# Skin depth at arbitrary collisionality

## Model and result

A uniform plasma fills the half-space $x>0$. A coil outside it drives a transverse field at angular frequency $\omega$, with components $E_y(x,t)$ and $H_z(x,t)$, written $E$ and $H$ below. Subscripts $x$ and $t$ denote partial derivatives. The fields are sinusoidal in time and vanish as $x\to\infty$. The skin depth $\delta$ is the distance over which the field amplitude falls by a factor $e$.

The electrons carry the current density $J$ along $y$. They are cold, so $J$ at a point depends on the field at that point alone. They have uniform density $n_e$ and lose momentum at a constant rate $\nu$. To first order in the fields, their momentum equation is

$$J_t+\nu J=\frac{n_e e^2}{m_e}E=\varepsilon_0\omega_p^2E,\qquad \omega_p^2=\frac{n_e e^2}{\varepsilon_0 m_e}.$$

Three abbreviations are used throughout:

$$\lambda=\frac{c}{\omega_p},\qquad r=\frac{\nu}{\omega},\qquad \theta=\arctan r,\quad 0\le\theta<\frac{\pi}{2}.$$

Since $\varepsilon_0\omega_p^2=1/(\mu_0\lambda^2)$, the momentum equation becomes

$$E=\mu_0\lambda^2\,(J_t+\nu J).\tag{1}$$

For a sinusoidal current of amplitude $J_0$, the right side of (1) has amplitude $\mu_0\lambda^2\sqrt{\omega^2+\nu^2}\,J_0$. The displacement current $\varepsilon_0E_t$ therefore has, relative to the electron current, the amplitude

$$\eta=\frac{\omega\sqrt{\omega^2+\nu^2}}{\omega_p^2}.\tag{2}$$

This ratio is small when $\omega_p\gg\omega$ and $\omega_p\gg\nu$. With the displacement current dropped, Maxwell's equations reduce to

$$E_x=-\mu_0H_t,\qquad H_x=-J.\tag{3}$$

The result to be derived is

$$\boxed{\;\delta=\frac{c}{\omega_p}\,\frac{(1+\nu^2/\omega^2)^{1/4}}{\cos\!\left[\tfrac12\arctan(\nu/\omega)\right]}\;}\tag{4}$$

## First derivation: the complex propagation constant

Let each field be the real part of a complex amplitude times $e^{i\omega t}$. Equation (1) then gives Ohm's law with a complex conductivity,

$$J=\sigma E,\qquad \sigma=\frac{\varepsilon_0\omega_p^2}{\nu+i\omega}.$$

Differentiate the first equation of (3) and insert the second:

$$E_{xx}=-i\omega\mu_0H_x=i\omega\mu_0\sigma E=\gamma^2E.$$

The coefficient follows from $\mu_0\varepsilon_0=1/c^2$:

$$\gamma^2=\frac{\omega_p^2}{c^2}\,\frac{i\omega}{\nu+i\omega}=\frac{1}{\lambda^2}\,\frac{1}{1-ir}.$$

The solutions are $e^{\gamma x}$ and $e^{-\gamma x}$. Choose the root with $\operatorname{Re}\gamma>0$. The condition at $x\to\infty$ then leaves $E\propto e^{-\gamma x}$, whose amplitude decays as $e^{-x\operatorname{Re}\gamma}$. Hence $1/\delta=\operatorname{Re}\gamma$.

To take the root, write the denominator in polar form:

$$1-ir=\sqrt{1+r^2}\;e^{-i\theta}.$$

It follows that

$$\gamma=\frac{1}{\lambda}\,(1+r^2)^{-1/4}\,e^{i\theta/2}.$$

Since $0\le\theta/2<\pi/4$, this root has a positive real part, as required. Its real and imaginary parts are

$$\frac1\delta=\frac{\cos(\theta/2)}{\lambda(1+r^2)^{1/4}},\qquad
\beta=\frac{\sin(\theta/2)}{\lambda(1+r^2)^{1/4}}.\tag{5}$$

The first is the result (4). The second is the phase constant: the field varies as $e^{-x/\delta}\cos(\omega t-\beta x)$, up to a constant phase.

**Effect of the displacement current.** If $\varepsilon_0E_t$ is retained, $\sigma$ is replaced by $\sigma+i\omega\varepsilon_0$, and the squared propagation constant becomes

$$\gamma_d^2=\gamma^2-\frac{\omega^2}{c^2}=\gamma^2(1-z),\qquad z=\frac{\omega^2}{\omega_p^2}(1-ir),\qquad |z|=\eta.$$

For $\eta<1$, the principal root $\sqrt{1-z}$ has an argument between $0$ and $\pi/4$. The product $\gamma_d=\gamma\sqrt{1-z}$ then has a positive real part and is the decaying root. Moreover,

$$\left|\sqrt{1-z}-1\right|=\frac{|z|}{\left|1+\sqrt{1-z}\right|}\le\eta,$$

because the denominator has a real part of at least 1. Also $|\gamma|=\operatorname{Re}\gamma/\cos(\theta/2)\le\sqrt2\,\operatorname{Re}\gamma$. The relative change of $1/\delta$ is therefore at most $\sqrt2\,\eta$.

## Second derivation: balances of real, time-averaged fields

This derivation uses no complex amplitudes and solves no wave equation. It follows from averages over one period, written $\langle\cdot\rangle$. Take $\nu>0$; the case $\nu=0$ is reached as a limit.

**Exponential decay.** Equations (3) give $(EH)_x=-\mu_0HH_t-EJ$. For periodic fields $\langle HH_t\rangle=0$ and $\langle JJ_t\rangle=0$, so with (1)

$$\frac{d}{dx}\langle EH\rangle=-\langle EJ\rangle=-\mu_0\lambda^2\nu\langle J^2\rangle.\tag{6}$$

Suppose two decaying solutions have the same $H$ at some plane. Their difference has $H=0$ there, so its energy flux through that plane vanishes. Integrating (6) from the plane to infinity shows that its current is zero everywhere beyond. By (1) its $E$ is then zero, and by (3) its $H$ is uniform in $x$ and hence zero. Thus $H$ at one plane determines all fields beyond it.

The plasma beyond the plane $x+d$ is a copy of the plasma beyond $x$. By linearity and invariance in time, all fields at $x+d$ are those at $x$, multiplied by a common factor $f(d)$ and shifted by a common time. Two successive steps give $f(d_1+d_2)=f(d_1)f(d_2)$. With continuity, $f(0)=1$ and decay at infinity, this requires $f(d)=e^{-d/\delta}$ with $\delta>0$. Every average of a product of two fields therefore obeys

$$\frac{d}{dx}\langle\cdot\rangle=-\frac{2}{\delta}\langle\cdot\rangle.\tag{7}$$

**Relations between averages.** Define

$$h=\langle H^2\rangle,\quad j=\langle J^2\rangle,\quad K=\langle HJ_t\rangle,\quad Q=\langle HJ_x\rangle.$$

Apply (7) to $\langle H^2\rangle$, $\langle HJ\rangle$ and $\langle HJ_t\rangle$ in turn, using $H_x=-J$:

$$-\frac{2}{\delta}\,h=-2\langle HJ\rangle\quad\Rightarrow\quad\langle HJ\rangle=\frac h\delta,$$

$$-\frac{2}{\delta}\,\frac h\delta=-j+Q\quad\Rightarrow\quad j=Q+\frac{2}{\delta^2}\,h,\tag{8}$$

$$-\frac{2}{\delta}\,K=-\langle JJ_t\rangle+\langle HJ_{xt}\rangle=\langle HJ_{xt}\rangle.$$

**Two balances.** Differentiating (1) with respect to $x$ and using (3) gives

$$\lambda^2(J_{xt}+\nu J_x)=-H_t.\tag{9}$$

Multiply (9) by $H$ and average. The right side vanishes, so

$$-\frac{2}{\delta}\,K+\nu Q=0\quad\Rightarrow\quad K=\frac{\nu\delta Q}{2}.\tag{10}$$

Next multiply (9) by $H_t$ and average. For sinusoidal fields $\langle H_tJ_{xt}\rangle=\omega^2Q$ and $\langle H_t^2\rangle=\omega^2h$. Shifting a time derivative from one factor to the other changes the sign, so $\langle H_tJ_x\rangle=-\langle HJ_{xt}\rangle=(2/\delta)K=\nu Q$. The balance is

$$\lambda^2(\omega^2+\nu^2)Q=-\omega^2h\quad\Rightarrow\quad Q=-\frac{a\,h}{\lambda^2},\qquad a=\frac{1}{1+r^2}.\tag{11}$$

**Closure.** Let $H$ and $J$ have amplitudes $H_0$ and $J_0$ and a phase difference $\varphi$. Then $\langle HJ\rangle=\tfrac12H_0J_0\cos\varphi$ and $|K|=\tfrac12\omega H_0J_0|\sin\varphi|$, while $h=\tfrac12H_0^2$ and $j=\tfrac12J_0^2$. Therefore

$$\langle HJ\rangle^2+\frac{K^2}{\omega^2}=hj.\tag{12}$$

Set $q=\lambda^2/\delta^2$. Inserting (8), (10) and (11) into (12) and dividing by $h^2/\lambda^2$ gives

$$q+\frac{r^2a^2}{4q}=2q-a\quad\Rightarrow\quad q^2-aq-\frac{r^2a^2}{4}=0.$$

The product of the two roots is negative, so one root is positive:

$$q=\frac a2\left(1+\sqrt{1+r^2}\right),\qquad
\delta^2=\lambda^2\,\frac{2(1+r^2)}{1+\sqrt{1+r^2}}.\tag{13}$$

With $\cos\theta=1/\sqrt{1+r^2}$ and $a=\cos^2\theta$, the half-angle formula gives

$$q=\tfrac12\cos\theta\,(1+\cos\theta)=\cos\theta\,\cos^2(\theta/2).$$

Hence $\delta=\lambda/\sqrt q=\lambda(1+r^2)^{1/4}/\cos(\theta/2)$, which is (4). At $r\to0$ it tends to $\lambda$.

**Energy content.** The mean kinetic energy density of the driven electron motion is $\tfrac12\mu_0\lambda^2j$, and the mean magnetic energy density is $\tfrac12\mu_0h$. From (8), (11) and (13), their ratio is

$$\frac{\lambda^2j}{h}=2q-a=\frac{1}{\sqrt{1+r^2}}.\tag{14}$$

Without collisions the two energies are equal. As $r$ grows, the magnetic share rises.

## Limits and an oxygen asher

For $\nu\ll\omega$, (13) gives $\delta\to c/\omega_p$. For $\omega\ll\nu\ll\omega_p$, it gives $\delta^2\to2r\lambda^2$. With the steady-field conductivity $\sigma_{dc}=\varepsilon_0\omega_p^2/\nu$ this is

$$\delta\to\frac{c}{\omega_p}\sqrt{\frac{2\nu}{\omega}}=\sqrt{\frac{2}{\omega\mu_0\sigma_{dc}}}.$$

Between the limits, put $s=\sqrt{1+r^2}$, so that $\delta^2/(2\lambda^2)=s^2/(1+s)$. Its derivative with respect to $s$ is $s(s+2)/(1+s)^2>0$. At fixed $\omega$ and $\omega_p$, collisions therefore lengthen the skin depth.

The skin depth in units of $\lambda=c/\omega_p$ is plotted against $\nu/\omega$ from (4), together with its two limits. The limits cross at $\nu/\omega=1/2$, where the full result lies above both. At large $\nu/\omega$ it approaches the collisional limit from below.

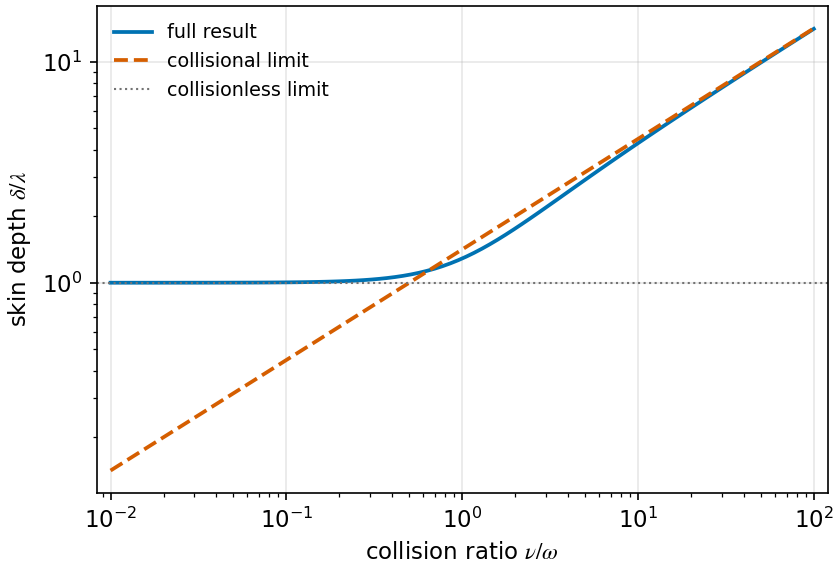

Consider a model of an oxygen resist asher at 130 Pa, driven at 13.56 MHz. The assumed parameters are a gas temperature of 600 K, a momentum-transfer rate coefficient $k_m=$ 5 × 10⁻¹⁴ m³/s and an electron density of 5 × 10¹⁷ m⁻³. The ideal-gas law gives the gas density $n_g=p/(k_BT_g)$, and the collision rate is $\nu=k_mn_g$.

| Quantity | Value |
|---|---|
| Gas density $n_g$ | 1.57 × 10²² m⁻³ |
| Drive frequency $\omega$ | 8.52 × 10⁷ s⁻¹ |
| Collision rate $\nu$ | 7.85 × 10⁸ s⁻¹ |
| Plasma frequency $\omega_p$ | 3.99 × 10¹⁰ s⁻¹ |
| Ratio $\nu/\omega$ | 9.21 |
| Displacement-current ratio $\eta$ | 4.23 × 10⁻⁵ |
| Collisionless limit $c/\omega_p$ | 7.52 mm |
| Collisional limit $\sqrt{2/(\omega\mu_0\sigma_{dc})}$ | 32.3 mm |
| Skin depth $\delta$ from (4) | 30.7 mm |

In this model the collisional limit exceeds (4) by 5.0 percent. The ratio (14) of kinetic to magnetic energy is 0.108. The absorbed power density is proportional to $\langle J^2\rangle$ and decays over $\delta/2$, so a fraction $1-1/e^2=$ 0.865 of the power is absorbed within one skin depth of the boundary.

## What each route assumes

Both routes assume:

- a uniform half-space with fields that vanish at great depth;
- a local, linear response of cold electrons with constant $\nu$, and no current from ions;
- a sinusoidal steady state;
- $\omega_p\gg\omega$ and $\omega_p\gg\nu$, which make $\eta$ small.

**The first route** represents the fields by complex amplitudes, solves a second-order differential equation and selects the decaying root. It includes $\nu=0$ directly. It also yields the phase constant, and it bounds the error from the displacement current by restoring that current in $\gamma^2$.

**The second route** replaces the solution of the differential equation by translation invariance and averaged balances. Its uniqueness argument needs dissipation, hence $\nu>0$, and its value at $\nu=0$ is a limit. Its closure (12) needs $H$ and $J$ to oscillate at a single common frequency. It drops the displacement current from the start and takes the smallness of that current from (2).